FIRST WAFERS AFTER AN O₂ PLASMA SEASONING: WHY THE DEVIATION SHRINKS GEOMETRICALLY

Student: Every wafer after the O₂ plasma seasoning gets the same SF₆ recipe. Why would the first one be etched to a different depth from the second?

Lecturer: The recipe fixes the plasma settings, but the wall carries its state over from one wafer to the next. Let q be the fraction of wall sites that carry fluorine; the remaining fraction 1 − q carries oxygen. One cycle is an SF₆ etch of duration t_e with a silicon wafer in place, followed by an O₂ plasma clean of duration t_c without a wafer. While the plasma is off, q keeps its value.

Write qₙ for the coverage after the clean that follows wafer n. The seasoning leaves q₀, so wafer n + 1 starts its etch at qₙ.

Student: You will now tell me that q relaxes exponentially. I want that derived.

Lecturer: I take two premises for each plasma step. First, ions open every wall site at the same constant frequency 1/τ, whatever the site carries. Second, an opened site is refilled at once, with fluorine at a fixed probability q_∞ and with oxygen otherwise.

In a short time dt a fraction dt/τ of all sites is opened. The fluorine coverage loses q dt/τ and gains q_∞ dt/τ. Hence

dq/dt = (q_∞ − q)/τ.

The difference y = q − q_∞ obeys dy/dt = −y/τ, so y(t) = y(0) e^(−t/τ), and

q(t) = q_∞ + [q(0) − q_∞] e^(−t/τ).

The etch has q_∞ = q_e and τ = τ_e. The clean has q_∞ = q_c and τ = τ_c. These four numbers are the same in every cycle.

Student: Then the wall heads for q_e during the etch and for q_c during the clean. With two different targets it never settles.

Lecturer: Within a cycle it keeps swinging. Sampled once per cycle, at the same point, it does settle. Define the decay factors

a = e^(−t_e/τ_e), b = e^(−t_c/τ_c).

With positive, finite times, both lie between 0 and 1. Wafer n + 1 starts at qₙ, and its etch ends at

pₙ₊₁ = q_e + (qₙ − q_e) a = a qₙ + q_e(1 − a).

The clean starts from pₙ₊₁ and ends at

qₙ₊₁ = q_c + (pₙ₊₁ − q_c) b = b pₙ₊₁ + q_c(1 − b).

Inserting the first line into the second gives the map for a whole cycle:

qₙ₊₁ = ab qₙ + q_c(1 − b) + b q_e(1 − a).

A coverage q* that repeats from cycle to cycle must satisfy

q* = ab q* + q_c(1 − b) + b q_e(1 − a).

Since ab < 1, this has one solution:

q* = [q_c(1 − b) + b q_e(1 − a)]/(1 − ab).

Student: That shows a repeating value exists. It doesn't show that the wall goes there.

Lecturer: Subtract the equation for q* from the map. The constant terms cancel:

qₙ₊₁ − q* = ab (qₙ − q*).

Each cycle multiplies the deviation by ab. Starting from q₀ and applying this n times gives

qₙ − q* = (ab)ⁿ (q₀ − q*).

Because 0 < ab < 1, the right side tends to zero for any q₀. That is the geometric convergence.

Student: The formula for q* looks lopsided. Why does q_e carry an extra factor b and q_c no extra a?

Lecturer: The sample is taken after the clean, so the memory of the etch has been weakened by b. The two weights are (1 − b)/(1 − ab) for q_c and b(1 − a)/(1 − ab) for q_e. Both are positive, and their numerators add up to 1 − b + b − ab = 1 − ab. So q* is a weighted mean and lies between q_c and q_e when these differ.

Student: And if I sample before the clean, do I get another convergence rate?

Lecturer: You get another limit with the same ratio. The etch line gives p* = q_e + (q* − q_e) a, and subtracting it from the line for pₙ leaves

pₙ − p* = a (qₙ₋₁ − q*) = a (ab)ⁿ⁻¹ (q₀ − q*).

The prefactor changes, while the factor per wafer is still ab.

Student: How many wafers must I run before the deviation is at most some tolerance δ?

Lecturer: Require (ab)ⁿ |q₀ − q*| ≤ δ, with δ smaller than |q₀ − q*|. Take logarithms and use −ln(ab) = t_e/τ_e + t_c/τ_c:

n ≥ ln(|q₀ − q*|/δ) / (t_e/τ_e + t_c/τ_c).

The smallest integer n that satisfies this is the number of completed cycles needed.

Student: I would rather season longer in O₂ plasma until the effect is gone.

Lecturer: Let the seasoning use the same plasma as the clean, for a time t_s, starting from a coverage q_i. Then

q₀ = q_c + (q_i − q_c) e^(−t_s/τ_c).

A very long seasoning gives q₀ → q_c. Insert that into the deviation:

q_c − q* = −b(1 − a)(q_e − q_c)/(1 − ab).

This is nonzero whenever q_e and q_c differ. Long seasoning makes the start reproducible, but it starts the sequence away from q*.

To remove the deviation, set q₀ = q*. For q_c < q* ≤ q_i the matching time is

t_m = τ_c ln[(q_i − q_c)/(q* − q_c)].

Student: So far this is bookkeeping for the wall. I measure the depth in silicon.

Lecturer: The link is the balance of fluorine atoms during the etch. Let N be their density and G their constant production rate per volume. Pumping and the wafer remove them at a constant total frequency K. The wall removes them at frequency k_O if it is fully oxidised and k_F if it is fully fluorinated, with linear mixing in between. Fluorine taken up in refilling sites is left out of the balance. Then

dN/dt = G − [K + k_O(1 − q) + k_F q] N.

I also take N to follow the wall quasi-steadily, so dN/dt is set to zero, and I take the silicon etch rate R to be proportional to N. The bracket equals K + k_F + (k_O − k_F)(1 − q), which gives

R(q) = R₁/[1 + g(1 − q)], g = (k_O − k_F)/(K + k_F).

Here R₁ is the rate with a fully fluorinated wall. I assume k_O > k_F, so g > 0 and an oxidised wall lowers the etch rate.

Student: Now you contradict yourself. N depends on q, yet you held the refill probability q_e fixed. More fluorine in the gas should raise it.

Lecturer: It would, if oxygen competed for the opened sites. For the depth calculation I therefore add a premise: in the SF₆ step fluorine alone refills the sites, and oxygen released from the wall does not return. Then q_e = 1 whatever the value of N, and the ion-driven frequency 1/τ_e does not contain N either. The linear wall equation and the nonlinear etch rate are then compatible.

For a wafer that starts at coverage x, the wall solution is 1 − q(t) = (1 − x) e^(−t/τ_e). With u = g(1 − x), the etched depth is

D(x) = R₁ ∫₀^(t_e) dt/[1 + u e^(−t/τ_e)].

Multiply numerator and denominator by e^(t/τ_e). The integrand becomes e^(t/τ_e)/[e^(t/τ_e) + u], whose antiderivative is τ_e ln[e^(t/τ_e) + u]. Between the limits this gives τ_e ln[(1/a + u)/(1 + u)]. Taking out ln(1/a) = t_e/τ_e leaves

D(x) = R₁ { t_e − τ_e ln[(1 + u)/(1 + au)] }.

Student: That is not linear in x. Your geometric law is lost for the depth.

Lecturer: It survives as a limit. Differentiate, using du/dx = −g:

D′(x) = R₁ τ_e g(1 − a)/[(1 + u)(1 + au)].

This is positive and continuous for 0 ≤ x ≤ 1. By the mean value theorem, D(qₙ) − D(q*) = D′(ξₙ)(qₙ − q*) with ξₙ between qₙ and q*. For q₀ ≠ q* the ratio of successive depth deviations is therefore

[D(qₙ₊₁) − D(q*)]/[D(qₙ) − D(q*)] = ab D′(ξₙ₊₁)/D′(ξₙ).

As qₙ → q*, both derivatives tend to D′(q*), and the ratio tends to ab. The coverage deviation has the ratio ab from the first wafer on; the depth deviation approaches it.

Student: Put numbers in.

Lecturer: Take a model reactor etching silicon in SF₆. The given times are t_e = 60 s, t_c = 30 s and an O₂ plasma seasoning of t_s = 300 s. The assumed parameters are τ_e = 200 s, τ_c = 50 s, q_c = 0.1, g = 0.3, R₁ = 50 nm/s and a fully fluorinated wall before seasoning, q_i = 1. As derived above, q_e = 1.

The decay factors are a = 0.741 and b = 0.549, so ab = 0.407. The repeating coverage is q* = 0.316. The seasoning leaves q₀ = 0.102, so the first deviation is q₀ − q* = −0.213.

The limiting depth is D(q*) = 2548.5 nm. The first five wafers start at these coverages and fall short of that depth by these amounts:

Wafer 1: q₀ = 0.102, shortfall 114.2 nm
Wafer 2: q₁ = 0.229, shortfall 47.7 nm
Wafer 3: q₂ = 0.280, shortfall 19.6 nm
Wafer 4: q₃ = 0.301, shortfall 8.0 nm
Wafer 5: q₄ = 0.310, shortfall 3.3 nm

The first shortfall is 4.48 % of the limiting depth. From wafer 1 to wafer 2 the shortfall changes by the factor 0.4177, and from wafer 4 to wafer 5 by 0.4073, against ab = 0.4066.

Student: And with a coverage tolerance of δ = 0.01?

Lecturer: The inequality gives n = 4 completed cycles, so wafer 5 is the first to start within the tolerance. The matching time is t_m = 71.4 s. In this model, a seasoning stopped at t_m instead of 300 s starts the first wafer at q*, and every wafer then reaches the depth D(q*).

Setting q₀ = q* fixes the seasoning time, as the etched depths of the first three wafers show when plotted against t_s, with t_e = 60 s, t_c = 30 s, q_i = 1 and the other parameters held at the values above. The curves cross at t_m, at the depth D(q*). A shorter seasoning makes the first wafers too deep and a longer one makes them too shallow, and on either side each wafer lies closer to D(q*) than the one before.

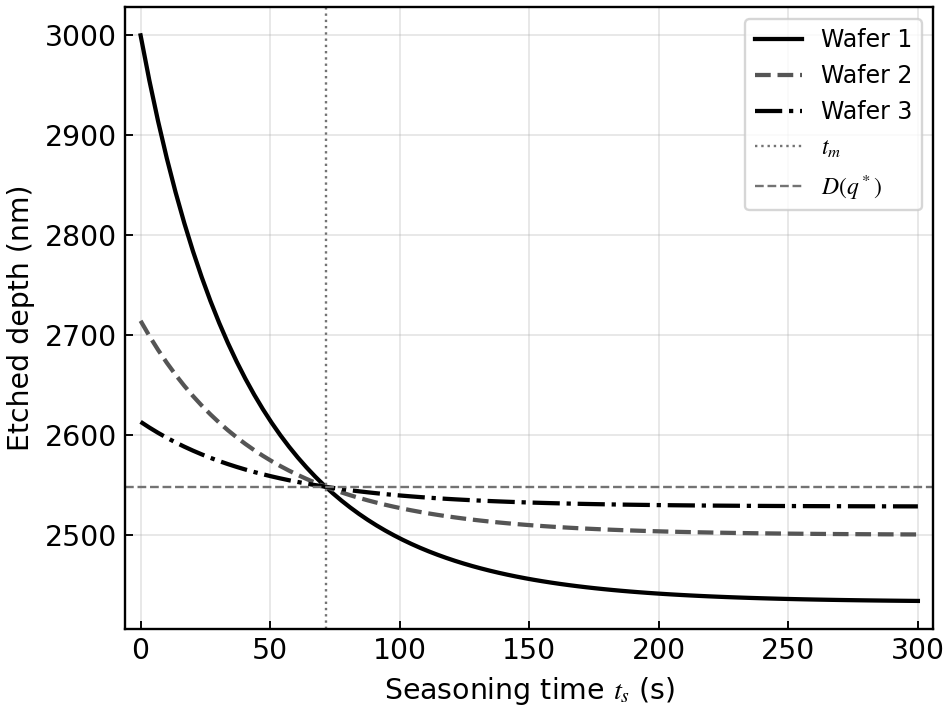

